Probe penetration in a four-point resistivity measurement: notes

Geometry and conventions

My four tips stand in a straight line at equal pitch s = 100 µm on a thick bismuth slab. The two current tips enter it to a depth p = 10 µm. I want the ratio V/I that belongs to a given resistivity ρ, and so the error made by ignoring the penetration.

The premises are these.

• The slab is homogeneous and has one scalar resistivity ρ. I replace it by a half-space z > 0, with z counted downwards from the surface.
• The top face passes no current except through the tips.
• Tip 1 feeds in +I and tip 4 takes out I. Tips 2 and 3 draw no current, touch the surface at points and leave the field undisturbed. V is the potential of tip 2 minus that of tip 3.
• Each current tip injects as it would if it were alone, with its return current at infinity. The potentials of the two current tips are then added.

I write r for the distance from the axis of a current tip, and define the penetration factor

F = (V/I) · 2πs/ρ.

Point contacts at the surface have F = 1. The penetration error is 1 − F, the fraction by which V/I lies below the point-contact value.

For arithmetic I use a made-up reading of 0.02 mV at 10 mA. The resistivities it yields belong to this exercise and are no measured values for bismuth.

First attempt (WRONG: it takes a model of the injection for the behaviour of metal)

W1. A source of current I at depth z' below an insulating face has an equal image at height z' above it. At a surface point a distance r from the axis, both are √(r² + z'²) away, so the potential there is ρI/(2π√(r² + z'²)).

W2. The tip is a metal needle. Metal conducts well, so the current leaves it evenly: I/p per unit length, along the axis from the surface to depth p.

W3. Integration over the depth gives the surface potential

U(r) = (ρI/(2πp)) ∫₀ᵖ dz'/√(r² + z'²) = (ρI/(2πp)) asinh(p/r).

W4. Tip 2 is at distance s from the source and 2s from the sink. Tip 3 has these distances exchanged. Hence V = 2[U(s) − U(2s)], and

V/I = (ρ/(πp)) [asinh(p/s) − asinh(p/(2s))].

W5. I conclude that every metal needle of depth p obeys this formula. In my setting it gives F = 0.997098, a penetration error of 0.290 %. The made-up reading becomes ρ = 1.2603 µΩ m, which I write down as the resistivity under a metal needle of this depth, whatever its shape.

That conclusion is wrong, and so is the claim that this resistivity holds for every shape.

The symptom

I check the attempt at the needle itself. A perfectly conducting needle in perfect contact with the slab has one potential over its whole wall. The uniform line of W2 must therefore produce one finite potential there.

I take a point on the axis at a distance δ below the lower end of the line. The source and its image contribute

U = (ρI/(4πp)) ∫₀ᵖ [1/(p + δ − z') + 1/(p + δ + z')] dz' = (ρI/(4πp)) ln(1 + 2p/δ).

In units of ρI/(2πp) this is 1.52 at δ = 1 µm and 3.80 at δ = 0.01 µm. It grows without bound as δ → 0.

At the mouth of the needle, where its wall of radius b meets the surface, the same line gives asinh(p/b) in the same units. For b > 0 that is finite. A wall that runs from the mouth to the end of the line at depth p would thus carry a finite potential at one place and an unbounded one at another. No metal wall of depth p and nonzero mouth radius can do so.

The faulty line

The faulty line is W2. High conductivity fixes the potential on the wall. It does not fix the current per unit depth, which has to follow from the constant potential and from the shape of the wall. W1 is sound, and W3 and W4 are correct consequences of uniform injection. W5 carries the fault on, because it applies their result to every metal needle.

Mended derivation, part 1: any injection along the axis

I keep the injection open. Let g(z) ≥ 0 be the fraction of the current injected per unit depth along the axis, with ∫₀ᵖ g dz = 1. By W1 and the distances in W4,

V/I = (ρ/π) ∫₀ᵖ g(z) [1/√(s² + z²) − 1/√(4s² + z²)] dz.

The derivative of the bracket with respect to z is

−z [(s² + z²)^(−3/2) − (4s² + z²)^(−3/2)],

which is negative for z > 0. Deeper injection therefore lowers V/I. For every such g, F lies between the value for all current at depth p and the value 1 for all current at the surface. In my setting the penetration error lies between 0 and 0.868 %. Depth alone leaves that whole interval open.

For p much smaller than s I expand 1/√(r² + z²) = 1/r − z²/(2r³) + …, with r = s and r = 2s. The bracket becomes

1/(2s) − (z²/2)(1/s³ − 1/(8s³)) + … = (1/(2s)) [1 − (7/8) z²/s² + …].

With ⟨z²⟩ = ∫₀ᵖ g z² dz, this gives

F = 1 − (7/8) ⟨z²⟩/s² + ….

The leading error measures the mean square depth of the axial injection.

Mended derivation, part 2: uniform injection as a stated model

Now I put g = 1/p as a premise about the injection, with no claim about metal. The integral gives

V/I = (ρ/(πp)) [asinh(p/s) − asinh(p/(2s))].

Here ⟨z²⟩ = p²/3, so the leading coefficient is (7/8)(1/3) = 7/24:

V/I ≈ (ρ/(2πs)) [1 − (7/24)(p/s)²] for p ≪ s.

The series asinh u = u − u³/6 + 3u⁵/40 − … confirms this and supplies the next term in the bracket, +(93/640)(p/s)⁴. In my setting the closed form gives an error of 0.2902 %, and the quadratic term alone gives 0.2917 %.

This is the result for distributed injection: it holds for uniform current per unit depth on the axis, with voltage tips that sense the surface.

Mended derivation, part 3: a metal tip of the same depth

To see what the slip costs I need a metal tip whose field I can calculate. I choose an axial source first and then find the wall that it keeps at one potential. The unbounded potential came from a source density that was still finite at depth p, so I let the density fall to zero there:

g(z) = (2/p)(1 − z/p), 0 ≤ z ≤ p.

Its integral is 1. With x = r/p, y = z/p, and the potential in units of ρI/(2πp), the source and its image give

Φ(x, y) = ∫₀¹ (1 − t) [1/√(x² + (y − t)²) + 1/√(x² + (y + t)²)] dt.

At the lower end, x = 0 and y = 1, the bracket is 1/(1 − t) + 1/(1 + t) = 2/(1 − t²). The factor 1 − t cancels the singular part:

Φ(0, 1) = ∫₀¹ 2 dt/(1 + t) = 2 ln 2.

The end now has a finite potential. I define the wall of my assumed model tip as the surface Φ = 2 ln 2. Three checks show that it is a closed tip of depth p.

• At a fixed depth with 0 ≤ y < 1, Φ falls steadily from infinity on the axis to zero far away. It passes 2 ln 2 at one radius.
• On the axis below the end, the source and its image contribute 2y/(y² − t²) per unit source, which falls as y grows. There Φ < 2 ln 2.
• Away from the axis at y ≥ 1, Φ is smaller than on the axis at the same depth. The wall therefore closes at y = 1.

Outside the wall, the line source gives a potential that obeys Laplace's equation, is constant on the wall, has no normal current at the free top face and vanishes at infinity. Its total current is I, because the whole source lies within the closed wall. These conditions have one solution, so this is the field of a perfectly conducting tip with that wall. The line is a device for writing the outside field; the real current leaves through the wall.

For the wall radius I use the function f(u) = u asinh(u/x) − √(u² + x²), whose second derivative in u is 1/√(u² + x²). The source and its image form a triangular density on −1 ≤ t ≤ 1, and two integrations by parts give

Φ(x, y) = f(y + 1) − 2f(y) + f(y − 1).

Setting this equal to 2 ln 2 yields the radii below. The third column is the potential that the uniform line of W2 would produce on the same wall,

½ [asinh((1 − y)/x) + asinh((1 + y)/x)].

Both potentials are in units of ρI/(2πp).

depth z/p | wall radius in µm | uniform line | density falling to zero
0 | 6.27 | 1.25 | 1.39
1/2 | 5.16 | 1.32 | 1.39
9/10 | 1.96 | 1.73 | 1.39

The last column is constant, as metal requires. The uniform line gives a potential that rises down the wall.

Mended derivation, part 4: the reading with this metal tip

At the surface, the falling density gives

U(r) = (ρI/(πp)) [asinh(p/r) − (√(r² + p²) − r)/p].

The second term comes from ∫₀ᵖ z dz/√(r² + z²) = √(r² + p²) − r. Again V = 2[U(s) − U(2s)], so

V/I = (2ρ/(πp)) {asinh(p/s) − asinh(p/(2s)) − [√(s² + p²) − √(4s² + p²) + s]/p}.

The mean square depth of the line is

⟨z²⟩ = (2/p) ∫₀ᵖ (1 − z/p) z² dz = 2p² (1/3 − 1/4) = p²/6.

The general rule of part 1 then gives

V/I ≈ (ρ/(2πs)) [1 − (7/48)(p/s)²] for p ≪ s.

The leading penetration error is half that of the uniform line. Both tips reach the same depth, so the difference comes from the distribution of the current.

Mended derivation, part 5: which metal tip does the uniform formula describe?

A uniform line does have equipotential walls, but they reach deeper than the line. Let the line end at depth c, and consider half a spheroid of depth p > c and mouth radius b, with c² = p² − b². I write its wall as z = p cos θ, r = b sin θ. The distances from a wall point to the end of the line and to the end of its image are

R₁ = p − c cos θ and R₂ = p + c cos θ.

In units of ρI/(4πc), the potential is

asinh((c − z)/r) + asinh((c + z)/r) = ln{[(c − z + R₁)(c + z + R₂)]/r²}.

The two factors are (p + c)(1 − cos θ) and (p + c)(1 + cos θ). Their product is (p + c)² sin² θ, while r² = b² sin² θ. The angle cancels and leaves

ln[(p + c)²/b²] = ln[(p + c)/(p − c)].

The wall is an equipotential. By the same uniqueness argument as before, a metal half-spheroid of depth p has

V/I = (ρ/(πc)) [asinh(c/s) − asinh(c/(2s))], c = √(p² − b²),

with the leading error (7/24)(p² − b²)/s². Two limits follow. For b → 0 at fixed p, c tends to p and the uniform formula of part 2 is recovered. For b → p the tip becomes a hemisphere, c tends to zero and F tends to 1.

So the uniform formula at depth p belongs to the infinitely slender spheroid. W5 extended it to every metal needle of that depth.

Size of the error in the setting

I compare three cases at p = 10 µm and s = 100 µm. The spheroid has the same mouth radius, 6.27 µm, as the metal tip of part 3. The resistivity is the one inferred from the made-up reading, ρ = 2πs(V/I)/F.

case | penetration error in % | inferred ρ in µΩ m
uniform line to depth p | 0.290 | 1.2603
metal half-spheroid | 0.177 | 1.2589
metal tip of part 3 | 0.145 | 1.2585

With no penetration correction at all, the reading gives 1.2566 µΩ m.

If the current tips have the shape of part 3, the first attempt overstates the resistivity by 0.145 %. If they are the half-spheroids, it overstates it by 0.114 %. Without any correction, the resistivity for the tip of part 3 would come out too low by 0.145 %.

The two metal tips share their depth and their mouth radius and still differ in F. Even these two lengths together do not fix the correction; the shape of the wall between mouth and end enters as well.

The comparison of the three cases is continued here to other depths p, at the fixed pitch s = 100 µm and with the mouth radius of both metal tips held at 0.627 p. At each depth shown, the uniform line has the largest penetration error and the metal tip of part 3 the smallest. The quadratic term follows the closed form of the uniform line at small depth and overstates its error as p grows.

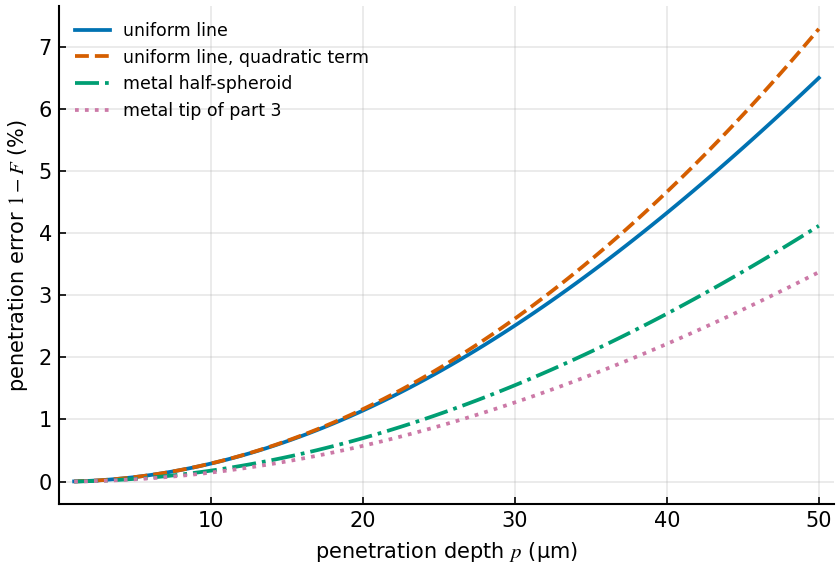

The percentages do not depend on ρ, because ρ cancels in F. They follow from the geometry and the stated premises, and they use no material property of bismuth.

I therefore enter the result in this form: for uniform axial injection to depth p, the penetration error is (7/24)(p/s)² to leading order. For a metal tip I first solve for the field that makes its wall an equipotential, and then calculate F from that field.